A silicon surface is divided into equal p and n stripes, electrically joined. The curves come from an idealized electrostatic model with sharp junctions. They show the potential energy of an electron at height $z$ above the middle of an n stripe, while a uniform extraction field $F$ pulls electrons away from the surface.

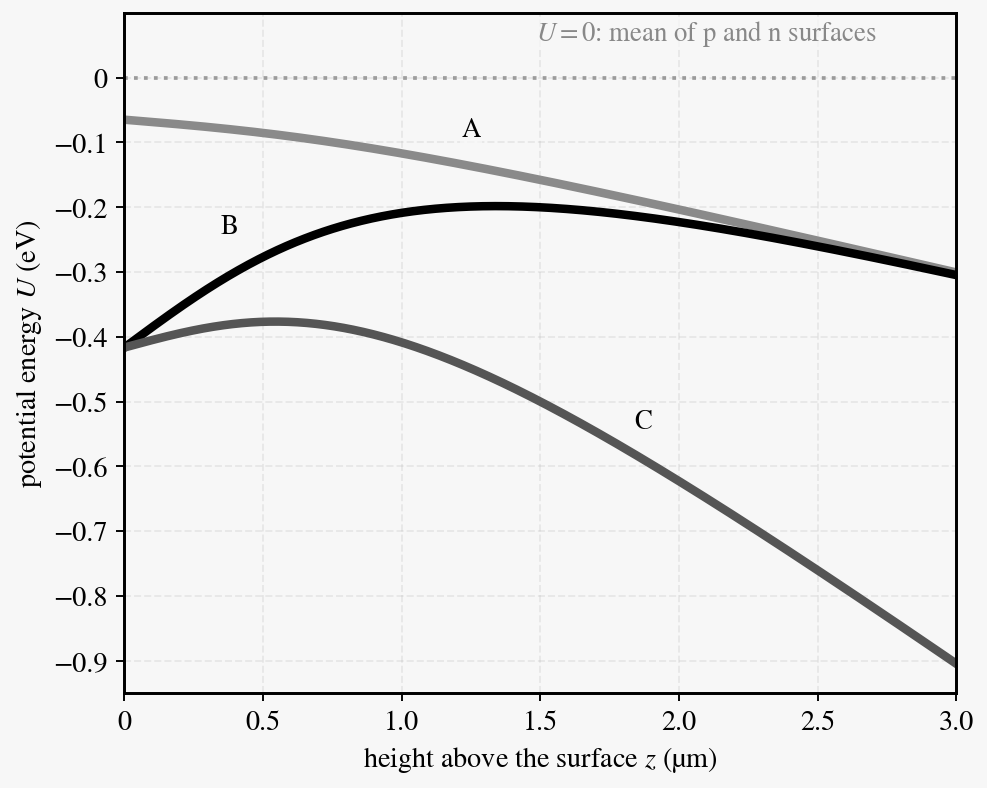

- **B:** clean surface, $F = 0.10$ V/µm
- **C:** the same clean surface, $F = 0.30$ V/µm
- **A:** the same stripes at $F = 0.10$ V/µm, but with a high density of surface states, which has reduced the potential step between p and n

A maximum in $U(z)$ is a barrier that can return slow secondary electrons to the n stripe. Curve A has none. Keep its surface potentials fixed and lower the extraction field. **Below roughly what value of $F$ does a barrier first appear on A?**

1. 0.016 V/µm
2. 0.05 V/µm
3. 0.065 V/µm
4. 0.13 V/µm

---

**Answer: 3.**

Two forces compete above the n stripe. The extraction field pulls the electron outward with the same force at every height. The potential difference between the stripes pulls it back, most strongly at the surface and ever more weakly above. A barrier therefore exists only if $U$ rises from the very start, at $z=0$. The threshold is the field that exactly balances the inward pull at the surface.

Curve B gives that pull for the clean surface. Over the first 0.25 µm it climbs about 0.08 eV, a slope of 0.32 eV/µm. This is what remains after extraction has taken its share, so the full inward pull is

$$0.32 + 0.10 \approx 0.42\ \text{eV/µm}.$$

To carry this over to A, compare the left-hand ends of A and B. At $z=0$ the extraction term vanishes, and each curve starts below the dotted line by half of its own p–n step. The ratio of the two depths is about 0.16. With the stripe geometry unchanged, the inward pull shrinks by the same factor:

$$0.16 \times 0.42 \approx 0.067\ \text{eV/µm}.$$

A force in eV/µm equals the field in V/µm, so option 3 is the match. Curve A itself offers a check. A threshold of 0.065 V/µm means that it should start downhill at $0.10-0.065=0.035$ eV/µm. By the first vertical grid line it has dropped about 0.02 eV, an average of 0.04 eV/µm. The slightly steeper average is expected, because the inward pull fades with height.

**Why the others fail**

**Option 1** scales B's extraction field by the ratio of the steps: $0.16\times0.10=0.016$. But if the step and the field shrink by the same factor, the whole curve does too. At this field, A would be a flattened copy of B, with its maximum at the same height as B's. That barrier is long established, not about to appear.

**Option 2** results from multiplying B's initial slope by 0.16 without first adding back the extraction force. Curve C shows what is wrong with it. Scaling C by the same ratio gives a field of $0.16\times0.30\approx0.05$ V/µm, so A would then closely resemble a reduced C. Find C's maximum: it is low and close to the surface, but it is there. The threshold must lie higher.

**Option 4** compares the full p–n step of A with only half the step of B, which doubles the result. The figure rules it out without any arithmetic. If barriers appeared below 0.13 V/µm, curve A, drawn at 0.10 V/µm, would already have one.

The estimate separates two effects of surface states. They have not removed the potential step in A; they have lowered the field that the step can withstand. Reducing $F$ by a little over a third brings a barrier back, though even as $F\to0$ its height cannot exceed the depth of A's left-hand end below the dotted line.